# Exponential decay of a planar multipole magnetic field

Long magnet rows of alternating polarity stand behind a flat chamber wall, with centre spacing $d$. The fundamental part of their field has the magnitude

$$|\mathbf B_1(y)| = B_0\,e^{-\pi y/d},$$

where $y$ is the distance from the plane of the magnet faces and $B_0$ is the fundamental amplitude in that plane. The magnitude is the same at every lateral position. The problems below derive this law, find $B_0$ for bar magnets, bound the remaining harmonics, and work out what closer rows do to the low-field volume of a chamber.

**Geometry and conventions.** The rows run along $z$ and are infinitely long. They repeat without end along $x$, with centres at $x = md$ for every integer $m$. The magnet faces lie in the plane $y=0$, and the chamber is on the side $y>0$. Row $m$ is magnetised along $y$ with the sign $(-1)^m$, so the row at $x=0$ points its north pole at the chamber. The magnetisation is rigid and uniform within each magnet, and there is no iron yoke. The region $y>0$, wall and plasma included, is assumed to have the permeability $\mu_0$ and to carry no current. The field is static and tends to zero as $y\to\infty$.

## Problem 1: Which lateral harmonics can occur?

Use the alternation of the rows to find which terms appear in the Fourier series of $B_y$ along $x$.

**Solution.** Rigid magnetisation acts as a distribution of magnetic poles, and the field of the poles follows by superposition, as in electrostatics. Two symmetries of the pole pattern carry over to the field.

First, the pattern is unchanged when $x$ is replaced by $-x$. Hence $B_y$ is even in $x$, and its Fourier series contains cosines alone.

Second, a shift by one spacing turns every north pole into a south pole and the reverse. Hence

$$B_y(x+d,y) = -B_y(x,y).$$

Two such shifts restore the field, so its period is $2d$, and the series has the form

$$B_y(x,y)=\frac{a_0(y)}{2}+\sum_{n\ge1} a_n(y)\cos\frac{n\pi x}{d},\qquad a_n(y)=\frac1d\int_{-d}^{d}B_y\cos\frac{n\pi x}{d}\,dx .$$

Split the integral at $x=0$ and substitute $x=u-d$ in the left half. There $B_y(u-d)=-B_y(u)$, while the cosine acquires the factor $(-1)^n$. The two halves combine to

$$a_n(y)=\frac{1-(-1)^n}{d}\int_0^d B_y\cos\frac{n\pi x}{d}\,dx .$$

The prefactor vanishes for every even $n$, including $n=0$. The lateral average of $B_y$ is therefore zero, and the series contains odd harmonics alone. The longest lateral wavelength is $2d$, not $d$, because one full period holds a north row and a south row.

## Problem 2: How does each harmonic depend on depth?

Find $a_n(y)$ for odd $n$ in the current-free region.

**Solution.** Nothing varies along $z$, so the field obeys

$$\frac{\partial B_x}{\partial x}+\frac{\partial B_y}{\partial y}=0,\qquad \frac{\partial B_y}{\partial x}-\frac{\partial B_x}{\partial y}=0 .$$

Differentiate the first equation with respect to $y$ and the second with respect to $x$. Adding the results removes $B_x$:

$$\frac{\partial^2B_y}{\partial x^2}+\frac{\partial^2B_y}{\partial y^2}=0 .$$

Insert the series of Problem 1. With $k_n=n\pi/d$, each coefficient obeys

$$a_n''(y)=k_n^2\,a_n(y).$$

The general solution is a sum of $e^{k_ny}$ and $e^{-k_ny}$. The growing part is excluded because the field tends to zero at large $y$. What remains is

$$a_n(y)=b_n\,e^{-n\pi y/d},\qquad n=1,3,5,\dots$$

The lateral wavenumber and the decay rate are equal. A pattern that varies rapidly along the wall must also vary rapidly away from it, since the two second derivatives have to cancel. The fundamental, $n=1$, has the smallest decay rate. Its field falls by a factor $e$ over the length $d/\pi$.

## Problem 3: Why is the magnitude the same at every lateral position?

Find $B_x$ for one harmonic and then the magnitude of the fundamental field.

**Solution.** For the harmonic $n$, the second field equation of Problem 2 gives

$$\frac{\partial B_x}{\partial y}=\frac{\partial B_y}{\partial x}=-k_nb_n\sin(k_nx)\,e^{-k_ny}.$$

Integrate over $y$. The integration function of $x$ is zero because $B_x$ vanishes at large $y$. The two components are then

$$B_x=b_n\sin(k_nx)\,e^{-k_ny},\qquad B_y=b_n\cos(k_nx)\,e^{-k_ny}.$$

They have equal amplitudes and are a quarter wavelength apart. Squaring and adding removes $x$:

$$\sqrt{B_x^2+B_y^2}=|b_n|\,e^{-k_ny}.$$

For $n=1$ and $B_0=|b_1|$ this is the law stated at the start,

$$|\mathbf B_1(y)|=B_0\,e^{-\pi y/d}.$$

The direction does depend on $x$. The vector makes the angle $\pi x/d$ with the wall normal. It is normal to the wall in front of a row centre and parallel to the wall midway between two rows. A probe that reads $B_y$ alone therefore finds zero fundamental field at the midway position, although the magnitude there equals that in front of the row.

The total field is the sum of several harmonics. In the product of two of them, the angle between the vectors is $(n-n')\pi x/d$, which varies with $x$. The uniform magnitude is thus a property of each single harmonic, and it does not carry over to their sum.

## Problem 4: What sets the amplitude?

Each magnet has width $w\le d$ along $x$, height $h$ along $y$ and remanence $B_r=\mu_0M$, where $M$ is the magnitude of its magnetisation. Find $b_n$. Then move the reference plane to the inner face of a wall of thickness $t$ that touches the magnets.

**Solution.** The magnetisation pattern along $x$ equals $+1$ over a width $w$ around $x=0$, $-1$ over a width $w$ around $x=d$, and zero in the gaps. Its Fourier coefficient is

$$s_n=\frac1d\left[\int_{-w/2}^{w/2}\cos\frac{n\pi x}{d}\,dx-\int_{d-w/2}^{d+w/2}\cos\frac{n\pi x}{d}\,dx\right]=\frac{4}{n\pi}\sin\frac{n\pi w}{2d}\quad(n\text{ odd}).$$

The poles sit on the front faces at $y=0$ and, with opposite sign, on the rear faces at $y=-h$. Consider the harmonic $n$ of the front sheet. Across the sheet, the normal component of $\mu_0\mathbf H$ jumps by $B_rs_n\cos(k_nx)$. By symmetry half of the jump appears on each side, so the front sheet contributes

$$\frac{B_rs_n}{2}\cos(k_nx)\,e^{-k_ny}$$

to $B_y$ for $y>0$. The rear sheet is farther away by $h$ and has the opposite sign. The sum is

$$b_n=\frac{B_rs_n}{2}\left(1-e^{-k_nh}\right)=\frac{2B_r}{n\pi}\sin\frac{n\pi w}{2d}\left(1-e^{-n\pi h/d}\right).$$

For the fundamental, write

$$B_0=\frac{2B_r}{\pi}\,g,\qquad g=\sin\frac{\pi w}{2d}\left(1-e^{-\pi h/d}\right).$$

The number $g$ lies between 0 and 1 and contains the whole effect of the magnet's shape.

Now let $\zeta=y-t$ be the distance from the inner face of the wall. Then

$$|\mathbf B_1|=B_{\mathrm w}\,e^{-\pi\zeta/d},\qquad B_{\mathrm w}=B_0\,e^{-\pi t/d}.$$

The wall leaves the decay length unchanged. It acts as a spacer that lowers the amplitude available in the chamber.

## Problem 5: Does adding the rows one by one give the same field?

Calculate $B_y$ in front of a row centre by direct summation over the magnets.

**Solution.** A line of poles of strength $\lambda$ per length, measured in T m, produces the radial field $\lambda/(2\pi r)$. A front face centred at $x=md$ is a strip of such lines. At the point $(0,y)$ the strip gives

$$\frac{(-1)^mB_r}{2\pi}\int_{md-w/2}^{md+w/2}\frac{y\,dx'}{x'^2+y^2}=\frac{(-1)^mB_r}{2\pi}\,T_m(y),$$

$$T_m(y)=\arctan\frac{md+w/2}{y}-\arctan\frac{md-w/2}{y}.$$

The rear face subtracts the same expression at the distance $y+h$. The total is

$$B_y(0,y)=\frac{B_r}{2\pi}\sum_{m=-\infty}^{\infty}(-1)^m\left[T_m(y)-T_m(y+h)\right].$$

The harmonic series gives the same quantity as $\sum b_ne^{-n\pi y/d}$ over odd $n$.

For a numerical comparison take the spacing $d=$ 2.5 cm and the distance $y=$ 5 mm. The magnets are a model with assumed width 10 mm, assumed height 10 mm and assumed remanence 1.2 T. The sum over rows gives 205.90 mT, and the harmonic series gives 205.90 mT. The two routes share neither the Fourier coefficients nor the decay factors, so their agreement checks both.

## Problem 6: From which depth does the fundamental suffice?

Bound the relative difference between the total field and its fundamental part at any lateral position.

**Solution.** Let $q=\pi y/d>0$. The harmonic $n$ has the magnitude $|b_n|e^{-nq}$, and Problem 4 gives $|b_n|\le 2B_r/(n\pi)$. For $n\ge3$ this is at most $2B_r/(3\pi)$. The geometric series over odd $n\ge3$ then yields

$$|\mathbf B-\mathbf B_1|\le\frac{2B_r}{3\pi}\left(e^{-3q}+e^{-5q}+\dots\right)=\frac{2B_r}{3\pi}\,\frac{e^{-3q}}{1-e^{-2q}}.$$

Divide by $|\mathbf B_1|=(2B_r/\pi)\,g\,e^{-q}$:

$$\frac{|\mathbf B-\mathbf B_1|}{|\mathbf B_1|}\le\delta(y)=\frac{1}{3g\left(e^{2\pi y/d}-1\right)}.$$

By the triangle inequality, the magnitude of the total field also differs from $|\mathbf B_1|$ by at most the fraction $\delta$. If a tolerance $\varepsilon$ is prescribed, it is met at every $x$ for

$$y\ge y_\varepsilon=\frac{d}{2\pi}\ln\left(1+\frac{1}{3g\varepsilon}\right).$$

The bound falls with depth because the third harmonic decays three times as fast as the fundamental. Their ratio therefore decays as $e^{-2\pi y/d}$.

## Problem 7: Do closer rows enlarge the low-field volume?

The exponential does not reach zero at finite depth, so "low field" needs a threshold $B_{\mathrm t}<B_0$. Find the depth at which the fundamental falls to $B_{\mathrm t}$, and the effect of a smaller $d$ on it. Treat two cases: fixed amplitude $B_0$, and fixed magnets.

**Solution.** Setting $B_0e^{-\pi y/d}=B_{\mathrm t}$ gives

$$y_{\mathrm t}=\frac d\pi\ln\frac{B_0}{B_{\mathrm t}}.$$

**Fixed amplitude.** The logarithm is positive and constant, so $y_{\mathrm t}$ is proportional to $d$. Closer rows make the magnetised layer thinner and the low-field volume larger.

**Fixed magnets.** Now $B_0$ changes with $d$ as well. With $k=\pi/d$, the fundamental at a fixed distance $y$ is proportional to

$$\sin\frac{kw}{2}\left(1-e^{-kh}\right)e^{-ky}.$$

The derivative of its logarithm with respect to $k$ is

$$\frac w2\cot\frac{kw}{2}+\frac{h}{e^{kh}-1}-y .$$

Closer rows mean a larger $k$. They lower the field at $y$ if this derivative is negative, that is, if

$$y>y_{\mathrm c}(d)=\frac w2\cot\frac{\pi w}{2d}+\frac{h}{e^{\pi h/d}-1}.$$

For $y<y_{\mathrm c}$ a small reduction of $d$ raises the field instead. The amplitude $B_0$ of the fundamental then gains more than the faster decay takes away.

Both terms of $y_{\mathrm c}$ decrease as $k$ grows, as long as $w\le d$. A point that lies beyond $y_{\mathrm c}$ at the starting spacing therefore remains beyond it while the rows move together, and its field falls all the way to $d=w$. This settles the question for the threshold depth. If $y_{\mathrm t}>y_{\mathrm c}$ at the starting spacing, then closer rows bring the field at the old $y_{\mathrm t}$ below the threshold. The new threshold depth is smaller, and the low-field volume is larger.

## Problem 8: NdFeB rows behind an aluminium wall

NdFeB rows stand 2.5 cm apart behind an aluminium wall of thickness 5 mm and touch it. The magnets are the model bars of Problem 5, with the dimensions and remanence assumed there. The chamber is 200 mm deep, measured from the inner face of the wall, and this wall alone carries magnets. The low-field threshold is set at 1 mT. Find the field in the chamber and the low-field fraction of its volume. Then repeat the calculation for the same magnets at a spacing of 2.0 cm.

**Solution.**

**Amplitude and decay length.** The shape factor is $g=$ 0.420, and the amplitude at the magnet faces is $B_0=$ 321 mT. The decay length $d/\pi$ is 7.96 mm. At the inner face of the wall the fundamental is $B_{\mathrm w}=$ 171 mT, which is 53.3% of $B_0$.

**Profile.** The table lists the fundamental and the bound $\delta$ of Problem 6, both at the distance $\zeta$ from the inner face.

| $\zeta$ (mm) | $\lvert\mathbf B_1\rvert$ (mT) | $\delta$ (%) |
|---|---|---|
| 0 | 171 | 32 |
| 10 | 48.8 | 1.9 |
| 20 | 13.9 | 0.15 |
| 40 | 1.12 | 9.7 × 10⁻⁴ |

**Uniformity.** At the inner face the harmonics are still visible. The total field is 206 mT in front of a row centre and 137 mT midway between rows. For a tolerance of 1%, Problem 6 gives $y_\varepsilon=$ 17.4 mm. From $\zeta=$ 12.4 mm onward, the magnitude of the total field thus follows the single exponential within this tolerance at every lateral position.

**Low-field volume.** The fundamental reaches the threshold at $y_{\mathrm t}=$ 45.9 mm from the magnet faces, or $\zeta_{\mathrm t}=y_{\mathrm t}-t=$ 40.9 mm from the inner face. In a chamber of constant cross-section, the low-field fraction of the volume is one minus the ratio of $\zeta_{\mathrm t}$ to the chamber depth. This gives 79.5%.

**Closer rows.** At the original spacing the crossover distance of Problem 7 is $y_{\mathrm c}=$ 10.9 mm. The threshold depth lies beyond it, so closer rows must enlarge the low-field volume. The inner face lies nearer to the magnets than the crossover distance at both spacings, so the field there must rise. The numbers for the same magnets are:

| Quantity | $d=$ 2.5 cm | $d=$ 2.0 cm |
|---|---|---|
| $B_0$ (mT) | 321 | 428 |
| $B_{\mathrm w}$ (mT) | 171 | 195 |
| $\zeta_{\mathrm t}$ (mm) | 40.9 | 33.6 |
| Low-field fraction (%) | 79.5 | 83.2 |

The closer rows give a stronger field at the wall and a thinner magnetised layer. In this model the low-field region gains 7.36 mm of depth. The gain follows from the shorter decay length $d/\pi$, which outweighs the larger amplitude at the threshold depth.

The plot below shows the fundamental field $|\mathbf B_1|$ on a logarithmic scale against the distance $\zeta$ from the inner face, for both spacings, with the same magnets (10 mm wide, 10 mm high, remanence 1.2 T) and the same 5 mm wall. The two straight lines cross at $\zeta=$ 4.13 mm. Beyond this point the closer rows give the weaker field, and their line reaches the threshold nearer to the wall.

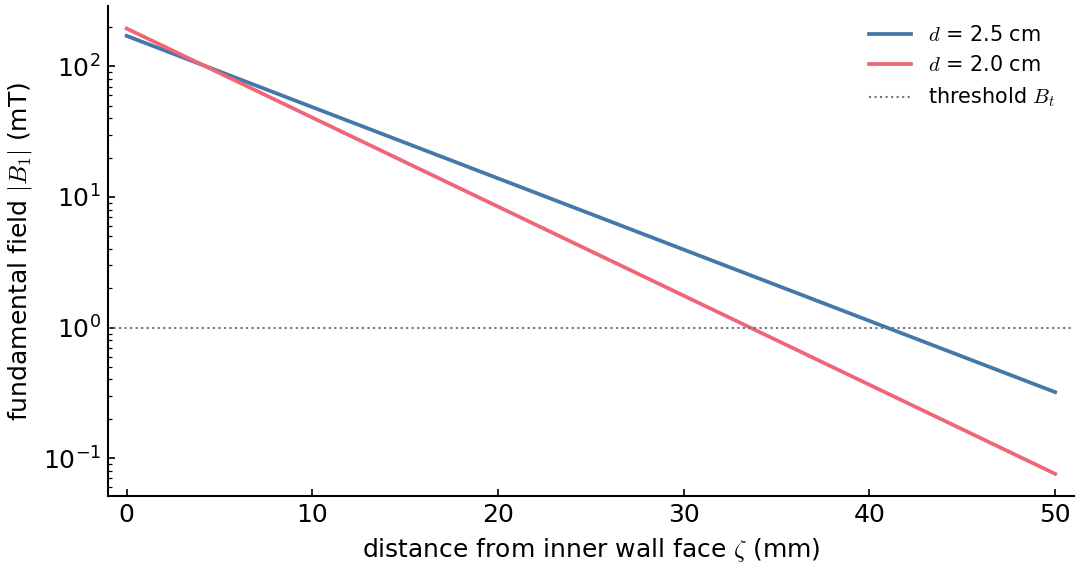

